# Edge-placement error of grey pixels in a 405 nm micromirror writer

A micromirror writer for circuit boards can place an edge between two pixel boundaries by giving the boundary pixel a fraction $g$ of the full dose. The question is how far the printed contour then lies from the contour of a sharp edge drawn at fraction $g$ of that pixel. The answer depends on whether the light from neighbouring mirrors adds as intensity or as field.

## Model and conventions

All lengths are measured at the board, and the drawn edge is straight.

- The drawn edge lies at $x=0$, with the bright side at $x<0$. The grey pixel has width $d$ and extends from $-gd$ to $(1-g)d$, with $0<g<1$.
- Each mirror is either on or off. The grey mirror is on for a fraction $g$ of the exposure time, and the other mirrors keep their state. One column of mirrors parallel to the edge acts as one pixel.
- A single spatially coherent beam lights the array. The mirrors fill it without gaps, and all "on" mirrors send equal fields in phase. "Off" mirrors send no light into the lens.
- The fully lit area has field 1 and dose 1. The resist prints a contour of constant dose.
- The lens has the pupil amplitude $e^{-p^2/(2p_0^2)}$, where $p\ll1$ is the direction sine at the board. With scalar fields, the image of a narrow line source is

$$h(x)=\frac1\lambda\int_{-\infty}^{\infty}e^{-p^2/(2p_0^2)}e^{2\pi i px/\lambda}\,dp=\frac{e^{-x^2/(2\sigma^2)}}{\sqrt{2\pi}\,\sigma},\qquad \sigma=\frac{\lambda}{2\pi p_0}.$$

For $d\ll\sigma$, one pixel alone gives the field $d\,h(x)$ and the intensity $d^2h(x)^2$. Squaring the Gaussian halves its variance, so the intensity spot has standard deviation $s=\sigma/\sqrt2$.

### Contour shift for any edge profile

Let $F(x)$ be the dose profile of a sharp edge at $x=0$. The grey exposure consists of two successive frames. For a time fraction $1-g$ the edge stands at $-gd$, and for a fraction $g$ it stands at $(1-g)d$. Energies delivered at different times add, so the dose is

$$D(x)=(1-g)\,F(x+gd)+g\,F\big(x-(1-g)d\big).$$

In the expansion in $d$, the terms with $F'$ cancel. The terms with $F''$ carry the factor $(1-g)g^2+g(1-g)^2=g(1-g)$, hence

$$D(x)=F(x)+\tfrac12\,g(1-g)\,d^2F''(x)+O(d^3).$$

A contour that the sharp edge puts at $x$ moves to $x+\delta$, where $D(x+\delta)=F(x)$. To second order in $d$,

$$\delta=-\tfrac12\,g(1-g)\,d^2\,\frac{F''(x)}{F'(x)}.$$

A positive $\delta$ points towards the dark side. What remains is to find $F$.

## Wrong attempt: the intensities of the pixels are added

**This section contains an error, and its answer is wrong for the writer described above.**

> Each "on" pixel delivers a Gaussian intensity spot of standard deviation $s$. Add the spots of all pixels on the bright side and normalise to the dose of the fully lit area:
>
> $$F_\text{w}(x)=\int_{-\infty}^{0}\frac{e^{-(x-u)^2/(2s^2)}}{\sqrt{2\pi}\,s}\,du=\tfrac12\,\text{erfc}\!\left(\frac{x}{\sqrt2\,s}\right).$$
>
> Its first derivative is minus a Gaussian, so $F_\text{w}''/F_\text{w}'=-x/s^2$. The shift follows:
>
> $$\delta_\text{w}=\frac{d^2g(1-g)\,x}{2s^2}.$$
>
> Set the dose so that a sharp edge prints at its drawn position, $x=0$. Then $\delta_\text{w}=0$, and the grey pixel causes no placement error to this order.

## The symptom

Consider the fully lit area before normalisation. Adding the pixel intensities gives

$$\sum_j d^2h(x-jd)^2\simeq d\int_{-\infty}^{\infty}h(u)^2\,du=\frac{d}{2\sqrt{2\pi}\,s}.$$

This sum is proportional to $d$. Divide every mirror in thought into two halves that are both on. The light leaving the array is unchanged, yet the calculated intensity falls by half. A dose that depends on imaginary dividing lines cannot be right.

Normalisation hides this symptom in the fully lit area, but a second one survives at the edge. The bright half-plane and its mirror image together make the fully lit area, whose field is 1. By symmetry each contributes the field $1/2$ at $x=0$. The dose of a sharp edge at that point is therefore $1/4$, whereas the attempt gives $F_\text{w}(0)=1/2$.

## The faulty line

The fault is the integral for $F_\text{w}$. It adds the intensities of pixels that are on at the same time and have a fixed relative phase. For two such pixels with fields $E_1$ and $E_2$,

$$|E_1+E_2|^2=|E_1|^2+|E_2|^2+2\,\text{Re}(E_1^*E_2),$$

and the attempt has dropped the last term. Here all fields are positive, so every dropped term is positive.

The sum over the two frames is sound, because those exposures do not overlap in time. The rule is to add fields within a frame, square the result, and then add doses over frames.

## Mended derivation

The field of a sharp edge is the sum of the pixel fields on its bright side:

$$A(x)=\int_{-\infty}^{0}h(x-u)\,du=\tfrac12\,\text{erfc}\!\left(\frac{x}{2s}\right),\qquad h(x)=\frac{e^{-x^2/(4s^2)}}{2\sqrt\pi\,s}.$$

Here $\sigma=\sqrt2\,s$ has been inserted. The dose profile is $F=A^2$. With $A'=-h$ and $h'=-xh/(2s^2)$,

$$F'=-2Ah,\qquad F''=2h^2+\frac{xAh}{s^2}.$$

Their ratio gives the correct shift:

$$\boxed{\;\delta=\frac{g(1-g)\,d^2}{2}\left[\frac{x}{2s^2}+\frac{h(x)}{A(x)}\right]\;}$$

Two differences from the attempt are visible. The term linear in $x$ is half as large, and a positive term $h/A$ has appeared. At the drawn edge $A=1/2$ and $h=1/(2\sqrt\pi\,s)$, so

$$\delta(0)=\frac{g(1-g)\,d^2}{2\sqrt\pi\,s}.$$

The grey pixel thus pushes the contour into the dark side even when the sharp edge prints exactly where it was drawn. The factor $g(1-g)$ makes this shift largest at $g=1/2$.

The bracket vanishes at $x=$ −0.716 $s$, on the bright side, where the dose is 0.481 of the fully lit value. At that contour the grey pixel causes no shift to second order in $d$.

### Where the formula of the attempt does hold

If the pixels are mutually incoherent, the cross terms average to zero and $F_\text{w}$ is the correct profile. For an incoherent Gaussian spot of standard deviation $s$, with $d\ll s$, $|x|\gg d$ and $d|x|\ll s^2$, the size of the shift to leading order is then

$$|\delta|=\frac{d^2g(1-g)\,|x|}{2s^2},$$

and the contour moves away from the drawn edge.

## Size of the error in the board writer

Take a model writer at 405 nm with an assumed pixel width of 2000 nm and an assumed pupil parameter $p_0=$ 0.01. The field spot has $\sigma=$ 6450 nm and the intensity spot has $s=$ 4560 nm, so $d/s=$ 0.439. The grey mirror is on for a fraction $g=$ 0.5 of the time.

The first symptom is plain in these numbers: adding intensities gives the fully lit area a dose of 0.0875 instead of 1.

The table compares the shifts at three contours. In each row the dose setting puts the contour of a sharp edge at the stated $x$. The column "full dose" comes from solving $D(x+\delta)=F(x)$ with $F=A^2$ and no expansion in $d$. The last column is the shift of the attempt minus this full result.

| $x$ (nm) | Dose at contour | Attempt (nm) | Mended formula (nm) | Full dose (nm) | Error of attempt (nm) |
|---:|---:|---:|---:|---:|---:|
| −3000 | 0.461 | −72.2 | 4.78 | 4.87 | −77.1 |
| 0 | 1/4 | 0 | 61.9 | 62.4 | −62.4 |
| 3000 | 0.103 | 72.2 | 123 | 123 | −50.5 |

At the drawn edge the attempt promises no shift, while the model writer displaces the contour by 62.4 nm. In the first row the attempt even has the wrong sign: it moves the contour towards the bright side, and the coherent image moves it towards the dark side.

The plot below shows the shift from the mended formula and from the attempt against the contour position $x$, for $d=$ 2000 nm, $s=$ 4560 nm and $g=$ 0.5. The mended curve lies above the attempt over the whole range, and the gap narrows towards the dark side. It crosses zero at $x=$ −3260 nm, whereas the attempt puts the contour without shift at the drawn edge.

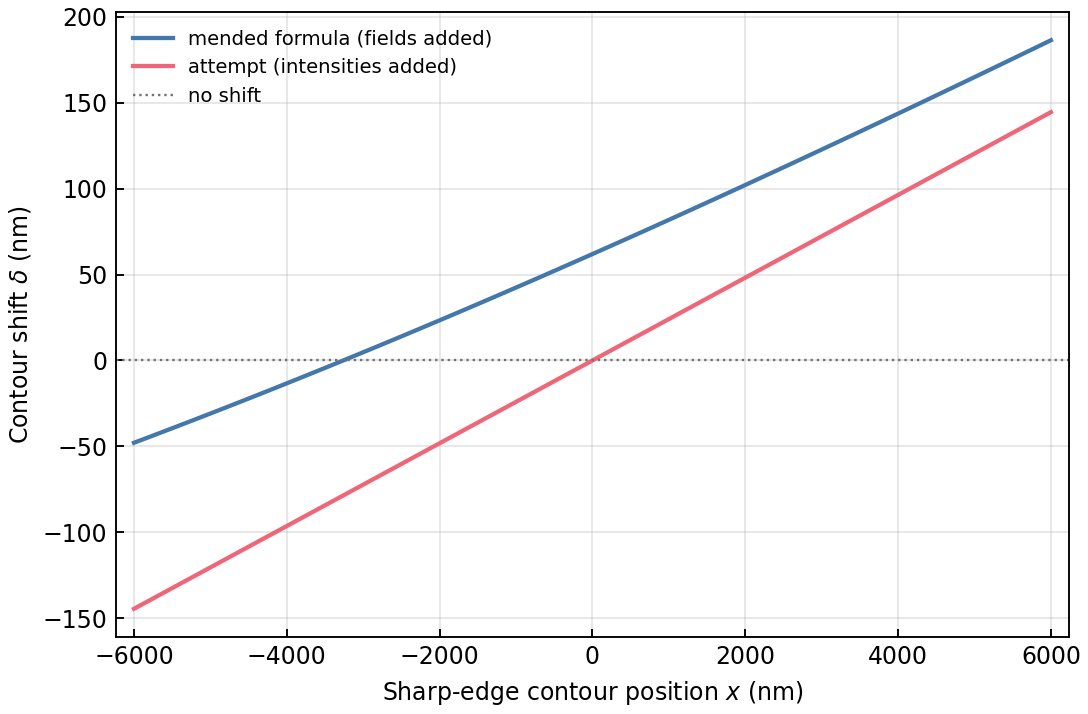

### Correcting the duty fraction

The shift can be removed by changing the time fraction of the grey mirror from $g$ to $g'$. The contour at $x=0$ must keep the dose $F(0)=1/4$, which requires

$$(1-g')\,F(gd)+g'\,F\big(-(1-g)d\big)=F(0).$$

This equation is linear in $g'$ and gives

$$g'=\frac{F(0)-F(gd)}{F\big(-(1-g)d\big)-F(gd)}\simeq g-\frac{g(1-g)\,d}{2\sqrt\pi\,s}.$$

The approximate form follows from $\delta(0)$, since to leading order a change of the duty fraction by $\Delta g$ moves the contour by $d\,\Delta g$. For the model writer the full expression gives $g'=$ 0.469 and the approximate one gives 0.469. The attempt, with its vanishing shift at $x=0$, would have left the duty fraction at 0.5.